\section*{Ballistic resistance of a degenerate two-dimensional channel}

\subsection*{1. Premises and conventions}

I consider a strip of two-dimensional electron gas of length $L$ along $x$ and width $W$ along $y$, joined to a source at $x=0$ and a drain at $x=L$. I write $q>0$ for the elementary charge and $h=2\pi\hbar$ for Planck's constant. The drain is at a voltage $V>0$ relative to the source. I count the current $I$ as positive when it enters at the drain, which corresponds to a net flow of electrons towards $+x$. The resistance is the two-terminal ratio $R=V/I$, with $V$ taken between the two reservoirs. The sheet density $n$ includes both spins, all valleys and both directions of travel.

My premises are the following.

\begin{enumerate}
\item[P1.] The electrons are independent and occupy one subband of the confinement normal to the sheet. The subband has $g_v$ equivalent, uncoupled valleys, each twofold spin degenerate. With the wave vector $\mathbf k$ measured from the valley centre and the energy measured from the subband edge in the channel, each valley has the isotropic dispersion
\begin{equation}
E=\frac{\hbar^2k^2}{2m},
\label{eq:band}
\end{equation}
where $m$ is the effective mass.

\item[P2.] The channel is ballistic. The potential is uniform inside the strip, the edges $y=0$ and $y=W$ are hard walls, and there is no scattering between the contacts.

\item[P3.] The contacts are reflectionless reservoirs at a common temperature $T$. Each absorbs every electron that reaches it and fills the channel states that leave it according to the Fermi function
\begin{equation}
f(E;\mu)=\frac{1}{1+e^{(E-\mu)/k_BT}},
\label{eq:fermi}
\end{equation}
taken at its own electrochemical potential, $\mu_S$ or $\mu_D$. Since an electron carries the charge $-q$, these obey $\mu_S-\mu_D=qV$. I abbreviate $f_S=f(E;\mu_S)$ and $f_D=f(E;\mu_D)$.

\item[P4.] A gate sets the uniform potential of the strip so that $n$ keeps its given value at every $T$ and $V$. Together with $\mu_S-\mu_D=qV$, this fixes both electrochemical potentials relative to the subband edge.

\item[P5.] The strip is wide, $k_FW\gg1$, where $k_F$ is the Fermi wave number of an unbounded sheet of density $n$.

\item[P6.] The gas is degenerate and the bias is small: $k_BT\ll E_F$ and $qV\ll E_F$, where $E_F$ is the Fermi energy of that sheet.
\end{enumerate}

I define the ballistic resistance $R_B$ as the value of $R$ in the limits expressed by P5 and P6.

\subsection*{2. The unbounded sheet}

For one spin and one valley, periodic boundary conditions give $d^2k/(2\pi)^2$ states per unit area in the element $d^2k$. At $T=0$ and $V=0$ the lowest states are filled, and by isotropy they form a disc of radius $k_F$ in each valley. Counting two spins and $g_v$ discs, I find
\begin{equation}
n=2g_v\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{g_vk_F^2}{2\pi},
\qquad
k_F=\sqrt{\frac{2\pi n}{g_v}} .
\label{eq:kF}
\end{equation}
With (\ref{eq:band}), the Fermi energy and the density of states per unit area are
\begin{equation}
E_F=\frac{\pi\hbar^2n}{g_vm},
\qquad
D=\frac{dn}{dE_F}=\frac{g_vm}{\pi\hbar^2}.
\label{eq:EF}
\end{equation}

\subsection*{3. Transverse modes of the strip}

By P2 the Schr\"odinger equation for the envelope function of each valley separates in $x$ and $y$. The hard walls select standing waves across the strip, and the motion along it is free. I normalise the travelling waves on an auxiliary length $\ell$, so that the allowed values of $k_x$ are spaced by $2\pi/\ell$:
\begin{equation}
\psi_{j,k_x}=\sqrt{\frac{2}{W\ell}}\,\sin\!\Big(\frac{\pi jy}{W}\Big)e^{ik_xx},
\qquad j=1,2,\dots
\label{eq:psi}
\end{equation}
Their energies are
\begin{equation}
E=E_j+\frac{\hbar^2k_x^2}{2m},
\qquad
E_j=\frac{\hbar^2}{2m}\Big(\frac{\pi j}{W}\Big)^2 .
\label{eq:modes}
\end{equation}
Mode $j$ propagates at energy $E$ if $E>E_j$, that is, if $j<Wk(E)/\pi$, where $k(E)=\sqrt{2mE}/\hbar$. Away from the thresholds $E_j$, the number of propagating modes is therefore
\begin{equation}
M(E)=g_v\left\lfloor\frac{Wk(E)}{\pi}\right\rfloor ,
\label{eq:M}
\end{equation}
where the brackets denote the integer part. In my convention $M$ includes the valleys, and spin is carried as a separate factor of 2.

\subsection*{4. The current}

I integrate the probability current density $(\hbar/m)\,\mathrm{Im}(\psi^*\partial_x\psi)$ of the state (\ref{eq:psi}) over the width. The transverse factor is normalised, so one occupied state carries the particle current
\begin{equation}
\frac{\hbar k_x}{m\ell}=\frac{v_x}{\ell},
\qquad
v_x=\frac{1}{\hbar}\frac{\partial E}{\partial k_x}.
\label{eq:onestate}
\end{equation}

Next I need the occupations. An electron with $k_x>0$ cannot have been turned round in the channel, by P2, or reflected at a contact, by P3. It has therefore come from the source, and its state has the occupation $f_S$. By the same argument a state with $k_x<0$ has the occupation $f_D$.

For one mode, one spin and one valley, I sum (\ref{eq:onestate}) over $k_x>0$, replacing the sum by $(\ell/2\pi)\int dk_x$. The length $\ell$ cancels, and the particle current towards the drain is
\begin{equation}
\Gamma_j^{+}=\int_0^\infty\frac{dk_x}{2\pi}\,
\frac{1}{\hbar}\frac{\partial E}{\partial k_x}\,f_S
=\frac1h\int_{E_j}^\infty f_S\,dE .
\label{eq:flux}
\end{equation}
The change of variable is allowed because $E$ increases monotonically with $k_x$ on this half-line. In this step the velocity has cancelled against the one-dimensional density of states, so that each mode carries $1/h$ electrons per unit time and unit energy when it is full.

The particle current $\Gamma_j^-$ towards the source is the same integral with $f_D$. The electric current is $q(\Gamma_j^+-\Gamma_j^-)$ summed over modes, valleys and spins. At a given energy the sum over modes and valleys counts those with $E_j<E$, and their number is $M(E)$. I thus arrive at the Landauer formula for unit transmission,
\begin{equation}
I=\frac{2q}{h}\int_0^\infty M(E)\,(f_S-f_D)\,dE .
\label{eq:landauer}
\end{equation}
For $V>0$ I have $f_S\ge f_D$ at every energy, so $I\ge0$, in agreement with my sign convention.

\subsection*{5. Small bias and low temperature}

Differentiating (\ref{eq:fermi}) with respect to $\mu$ gives
\begin{equation}
\frac{\partial f}{\partial\mu}=\frac{1}{k_BT}\,
w\!\Big(\frac{E-\mu}{k_BT}\Big),
\qquad
w(z)=\frac{1}{4\cosh^2(z/2)} .
\label{eq:w}
\end{equation}
The function $w$ is even, decays exponentially, and has the moments
\begin{equation}
\int_{-\infty}^{\infty}w\,dz=1,
\qquad
\int_{-\infty}^{\infty}z^2w\,dz=\frac{\pi^2}{3}.
\label{eq:moments}
\end{equation}
I write $f_S-f_D$ as the integral of $\partial f/\partial\mu$ from $\mu_D$ to $\mu_S$ and insert it in (\ref{eq:landauer}). The integrand is non-negative, so I may exchange the two integrations:
\begin{equation}
I=\frac1q\int_{\mu_D}^{\mu_S}G(\mu')\,d\mu',
\qquad
G(\mu)=\frac{2q^2}{h}\int_0^\infty M(E)\,\frac{\partial f}{\partial\mu}\,dE .
\label{eq:G}
\end{equation}
The interval has the length $qV$, so $I/V$ is the average of $G$ over it.

To locate the interval I use P4. Let $N(\mu)$ be the equilibrium sheet density of the strip, an increasing function, and let $\mu$ be the solution of $N(\mu)=n$. Under bias each reservoir fills one direction of travel, so
\begin{equation}
n=\tfrac12\big[N(\mu_S)+N(\mu_D)\big].
\label{eq:gate}
\end{equation}
Hence $\mu$ lies between $\mu_D$ and $\mu_S$. As $V\to0$ the interval shrinks to this point, and $I/V\to G(\mu)$. The shift of the subband edge with bias thus drops out of the linear conductance.

As $T\to0$, the kernel (\ref{eq:w}) keeps unit area while its width goes to zero. For $\mu$ away from a threshold, (\ref{eq:G}) then becomes
\begin{equation}
G=\frac{2q^2}{h}\,M(\mu)=\frac{2q^2}{h}\,g_vJ,
\qquad
J=\lfloor\kappa\rfloor,
\qquad
\kappa=\frac{Wk(\mu)}{\pi}.
\label{eq:GJ}
\end{equation}
Here $J$ is the number of occupied modes in each valley.

\subsection*{6. From the number of modes to the density}

The walls change the relation between $\mu$ and $n$, so I keep $\kappa$ distinct from its counterpart for the unbounded sheet,
\begin{equation}
\kappa_0=\frac{Wk_F}{\pi}=W\sqrt{\frac{2n}{\pi g_v}} .
\label{eq:kappa0}
\end{equation}
At $T=0$, mode $j$ is filled for $|k_x|<(\pi/W)\sqrt{\kappa^2-j^2}$. For one spin and one valley, the number of electrons per unit length is the length of this interval divided by $2\pi$, namely $\sqrt{\kappa^2-j^2}/W$. Summing over modes, spins and valleys gives $nW$. With (\ref{eq:kappa0}) this condition reads
\begin{equation}
S(\kappa)\equiv\sum_{j=1}^{\lfloor\kappa\rfloor}\sqrt{\kappa^2-j^2}
=\frac{nW^2}{2g_v}=\frac{\pi\kappa_0^2}{4}.
\label{eq:S}
\end{equation}

I bound the sum by integrals. Let $u(t)=\sqrt{\kappa^2-t^2}$ for $0\le t\le\kappa$, and let $u=0$ beyond. Since $u$ does not increase, $u(j)$ lies between its integral over $[j,j+1]$ and its integral over $[j-1,j]$. The integral of $u$ over all $t\ge0$ is the area $\pi\kappa^2/4$ of a quarter disc, and the part over $[0,1]$ is at most $\kappa$. Summing over $j\ge1$, I obtain
\begin{equation}
\frac{\pi\kappa^2}{4}-\kappa\;\le\;\frac{\pi\kappa_0^2}{4}\;\le\;\frac{\pi\kappa^2}{4}.
\label{eq:bounds}
\end{equation}
The right inequality gives $\kappa\ge\kappa_0$. The left one says $\kappa(\kappa-4/\pi)\le\kappa_0^2$. If $\kappa$ exceeded $\kappa_0+4/\pi$, both factors would exceed $\kappa_0$ and this inequality would be violated; hence $\kappa\le\kappa_0+4/\pi$. Combining both with $\kappa-1<J\le\kappa$ gives
\begin{equation}
1-\frac{1}{\kappa_0}<\frac{J}{\kappa_0}\le1+\frac{4}{\pi\kappa_0}.
\label{eq:Jbound}
\end{equation}

By P5, $\kappa_0\gg1$, and both bounds tend to 1. I may therefore replace $J$ by $\kappa_0$ in (\ref{eq:GJ}), with a relative error in $G$ bounded by (\ref{eq:Jbound}). The conductance per unit width becomes
\begin{equation}
\frac{G_B}{W}=\frac{2q^2}{h}\,\frac{g_vk_F}{\pi}
=\frac{2q^2}{h}\sqrt{\frac{2g_vn}{\pi}},
\label{eq:GB}
\end{equation}
and its inverse is the result:
\begin{equation}
\boxed{\,R_BW=\frac{h}{2q^2}\sqrt{\frac{\pi}{2g_vn}}\,}
\label{eq:result}
\end{equation}
It holds under P1 to P6 and contains neither the channel length nor the effective mass. At fixed $n$, each Fermi disc has a radius proportional to $g_v^{-1/2}$, while there are $g_v$ discs. The number of modes therefore grows as $g_v^{1/2}$, and the resistance falls as $g_v^{-1/2}$.

\subsection*{7. Why the mass and the length cancel}

For a wide channel I can count the states directly in the $\mathbf k$ plane. In doing so I replace (\ref{eq:band}) by any isotropic dispersion $E(k)$ that starts at zero and is differentiable, strictly increasing and unbounded. The group velocity is then radial, with magnitude $v=\hbar^{-1}dE/dk$, and the filled states at $T=0$ still form a disc, so (\ref{eq:kF}) is unchanged.

Let $\varphi$ be the angle between $\mathbf k$ and the $x$ axis. I pair each state in the half-plane $k_x>0$, occupied with $f_S$, with the opposite state, occupied with $f_D$:
\begin{equation}
\frac IW=\frac{2g_vq}{(2\pi)^2}
\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi
\int_0^\infty k\,v\,(f_S-f_D)\,dk .
\label{eq:plane}
\end{equation}
The angular integral equals 2, and $v\,dk=dE/\hbar$. Writing $k(E)$ for the inverse of the dispersion, I get
\begin{equation}
\frac IW=\frac{2q}{h}\int_0^\infty\frac{g_vk(E)}{\pi}\,(f_S-f_D)\,dE .
\label{eq:wide}
\end{equation}
This is (\ref{eq:landauer}) with $M/W$ replaced by its wide limit $g_vk(E)/\pi$. Under P6 the factor $f_S-f_D$ has the area $qV$ and is concentrated near $E_F$, where $k(E)=k_F$, and I recover (\ref{eq:GB}). The result (\ref{eq:result}) therefore holds for every such dispersion.

I can factor (\ref{eq:GB}) using the Fermi velocity $v_F$ and the density of states at the Fermi energy, $D=(dn/dk_F)/(\hbar v_F)$:
\begin{equation}
\frac{G_B}{W}=q^2\,\frac D2\,\frac{2v_F}{\pi},
\qquad
D=\frac{g_vk_F}{\pi\hbar v_F}.
\label{eq:factor}
\end{equation}
Here $D/2$ counts the states moving towards the drain, and $2v_F/\pi$ is the average of $v_F\cos\varphi$ over their half of the Fermi circle. At fixed $n$, a heavier mass lowers $v_F$ and raises $D$ by the same factor, which leaves the product unchanged.

The same factorisation accounts for the length. The channel holds $(D/2)\,qV\,WL$ more electrons moving towards the drain than towards the source. Their mean rate of crossing the channel is $(2v_F/\pi)/L$. The current is $q$ times the product of these two quantities, and $L$ cancels.

By P2 an electron keeps its energy $E$ while it crosses. Its passage removes the heat $E-\mu_S$ from the source and delivers the heat $E-\mu_D$ to the drain, a net release of $qV$. Electrons pass at the net rate $I/q$, so the whole power $IV$ associated with $R_B$ is dissipated in the reservoirs.

\subsection*{8. Corrections for temperature and bias}

I return to the parabolic band and keep the wide limit, in order to find how the two conditions of P6 enter.

\paragraph{Finite temperature at vanishing bias.}
I define $\theta=k_BT/E_F$ and $\eta=\mu/k_BT$. Integrating the Fermi function against the constant density of states (\ref{eq:EF}) gives $n=Dk_BT\ln(1+e^\eta)$. By P4 this equals $DE_F$, so
\begin{equation}
\eta=\ln\big(e^{1/\theta}-1\big)
=\frac1\theta+\ln\big(1-e^{-1/\theta}\big).
\label{eq:eta}
\end{equation}
In (\ref{eq:G}) I put $M=g_vWk(E)/\pi$ and $E=k_BTz$, so that $k(E)=k_F\sqrt{\theta z}$. Dividing by (\ref{eq:GB}) gives
\begin{equation}
\frac{R_B}{R}=\Phi(\theta)\equiv\sqrt\theta\int_0^\infty\sqrt z\;w(z-\eta)\,dz .
\label{eq:Phi}
\end{equation}
For small $\theta$ I expand about $z=\eta$, with $\zeta=z-\eta$:
\begin{equation}
\sqrt z=\sqrt\eta\,\Big(1+\frac{\zeta}{2\eta}-\frac{\zeta^2}{8\eta^2}+\dots\Big).
\end{equation}
The region $|\zeta|>\eta/2$ contributes an amount exponentially small in $\eta$, because of the decay of $w$. I may thus integrate the expansion term by term over the whole line to obtain an asymptotic series. The odd terms vanish, and (\ref{eq:moments}) gives $\Phi=\sqrt{\theta\eta}\,[1-\pi^2/(24\eta^2)+O(\eta^{-4})]$. By (\ref{eq:eta}), $\theta\eta$ differs from 1 by an exponentially small amount. Therefore
\begin{equation}
\frac{R}{R_B}=1+\frac{\pi^2}{24}\Big(\frac{k_BT}{E_F}\Big)^2+O(\theta^4).
\label{eq:Tcorr}
\end{equation}

\paragraph{Finite bias at zero temperature.}
As long as both electrochemical potentials lie above the subband edge, (\ref{eq:gate}) reads $n=(D/2)(\mu_S+\mu_D)$. With $n=DE_F$ and $\mu_S-\mu_D=qV$ this gives
\begin{equation}
\mu_S=E_F(1+s),\qquad \mu_D=E_F(1-s),\qquad s=\frac{qV}{2E_F}<1 .
\end{equation}
The difference $f_S-f_D$ is 1 between these energies and 0 elsewhere. I insert $k(E)=k_F\sqrt{E/E_F}$ in (\ref{eq:wide}), integrate the square root, and divide by $G_BV$:
\begin{equation}
\frac{R_B}{R}=\Psi(s)\equiv\frac{(1+s)^{3/2}-(1-s)^{3/2}}{3s}.
\label{eq:Psi}
\end{equation}
By the binomial series the numerator is $3s-s^3/8+O(s^5)$. Hence $\Psi=1-s^2/24+O(s^4)$, and
\begin{equation}
\frac{R}{R_B}=1+\frac{1}{96}\Big(\frac{qV}{E_F}\Big)^2+O(s^4).
\label{eq:Vcorr}
\end{equation}
At fixed density, both leading corrections are of second order in the small ratios of P6, and both raise the resistance.

\subsection*{9. The ballistic limit of a channel with backscattering}

To express P2 as a condition on $L$, I relax it in a simple model. An electron reverses its direction elastically with probability $dx/\lambda$ in a distance $dx$. The length $\lambda$ is the same for all modes and energies, and I add probabilities rather than amplitudes.

Let $a(x)$ and $b(x)$ be the occupations of the states moving towards the drain and the source in one mode at one energy. With Pauli blocking, the net transfer from the first group to the second is proportional to $a(1-b)-b(1-a)=a-b$. The first group loses this amount as it advances along $+x$, and the second gains it as it advances along $-x$. Thus
\begin{equation}
\frac{da}{dx}=\frac{db}{dx}=-\frac{a-b}{\lambda},
\qquad a(0)=f_S,\qquad b(L)=f_D .
\end{equation}
The difference $\delta=a-b$ is constant, so $a(L)=f_S-\delta L/\lambda$. I also have $a(L)=f_D+\delta$. Equating the two gives $\delta=(f_S-f_D)\,\lambda/(\lambda+L)$. This $\delta$ takes the place of $f_S-f_D$ in (\ref{eq:landauer}), and under P5 and P6 I find
\begin{equation}
R=R_B\Big(1+\frac L\lambda\Big).
\end{equation}
In this model (\ref{eq:result}) is the limit of $RW$ for $L\ll\lambda$, and it is the intercept at $L=0$ of the straight line $RW$ against $L$.

\subsection*{10. Illustration: a GaN two-dimensional electron gas}

I take a GaN two-dimensional electron gas of density $n=10^{13}\ \mathrm{cm^{-2}}$ and model it by P1 to P4. I assume that one subband holds all the electrons, with an assumed valley degeneracy $g_v=1$ and an assumed effective mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass. The numbers that follow belong to this model.

Equation (\ref{eq:kF}) gives $k_F=0.793\ \mathrm{nm^{-1}}$. The two factors in (\ref{eq:result}) are
\begin{equation}
\frac{h}{2q^2}=12906\ \Omega,
\qquad
\sqrt{\frac{\pi}{2g_vn}}=3.963\ \mathrm{nm},
\end{equation}
the second being the width of channel per mode. Their product is
\begin{equation}
R_BW=51.2\ \Omega\,\mu\mathrm{m}.
\end{equation}
The assumed mass has not entered this value. It sets the energy scale in P6, which by (\ref{eq:EF}) is $E_F=120\ \mathrm{meV}$.

I now choose a strip with $W=1\ \mu\mathrm{m}$ at $T=77\ \mathrm{K}$ and $V=10\ \mathrm{mV}$, for which $R_B=51.15\ \Omega$. I evaluate each of the three corrections with the other two limits kept.

For the width, (\ref{eq:kappa0}) gives $\kappa_0=252.3$, and the right side of (\ref{eq:S}) is $5.000 \times 10^{4}$. This lies between $S(252)=4.975 \times 10^{4}$ and $S(253)=5.014 \times 10^{4}$. Since $S$ increases with $\kappa$, there are $J=252$ occupied modes. Equation (\ref{eq:GJ}) then gives $R=51.22\ \Omega$, which exceeds $R_B$ by $0.12\,\%$.

For the temperature, $\theta=0.0554$. The integral (\ref{eq:Phi}) raises the resistance by $0.128\,\%$, and the leading term in (\ref{eq:Tcorr}) gives $0.126\,\%$. For the bias, $s=0.0418$, and (\ref{eq:Psi}) raises the resistance by $0.0073\,\%$.

Each correction is below one per cent. The model strip therefore carries $I\approx V/R_B=0.195\ \mathrm{mA}$ and has a resistance--width product of about $51\ \Omega\,\mu\mathrm{m}$ at every length for which P2 holds.

The temperature $T$ is varied in the figure at fixed $E_F=120\ \mathrm{meV}$, and I compare the thermal correction to $R_B$ from (\ref{eq:Phi}) and its leading term (\ref{eq:Tcorr}) with the corrections for the width $W=1\ \mu\mathrm{m}$ and the bias $V=10\ \mathrm{mV}$, both taken at zero temperature. The thermal correction is about equal to that for the width near the chosen $77\ \mathrm{K}$ and is the largest of the three at higher temperatures. It follows the $T^2$ law while $k_BT\ll E_F$ and rises above it towards the warm end of the range, where it reaches a few per cent.

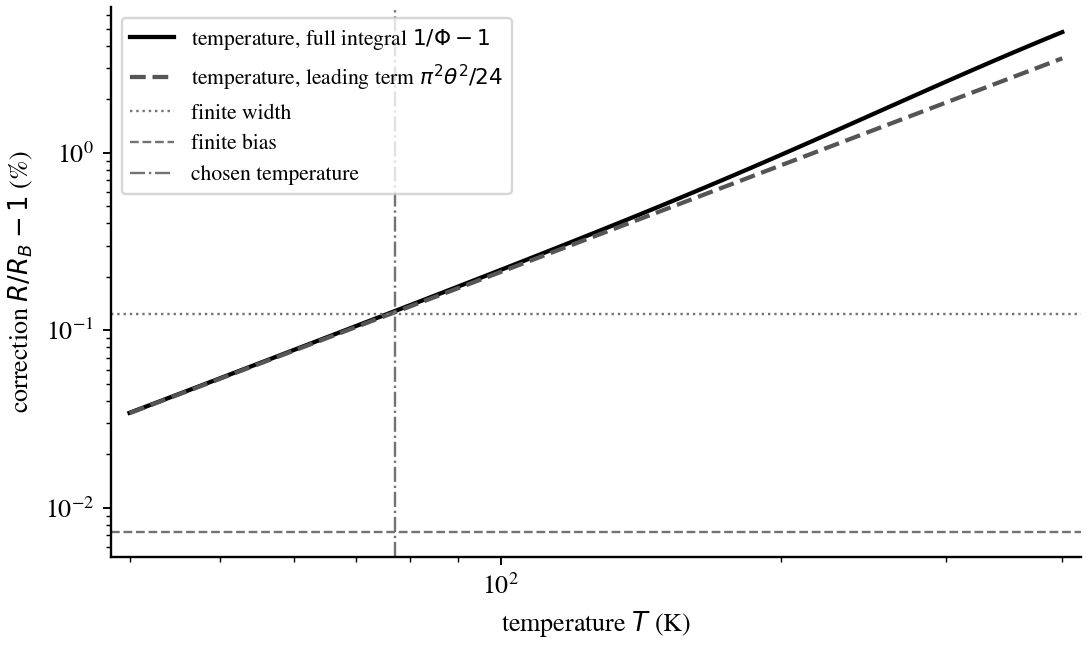

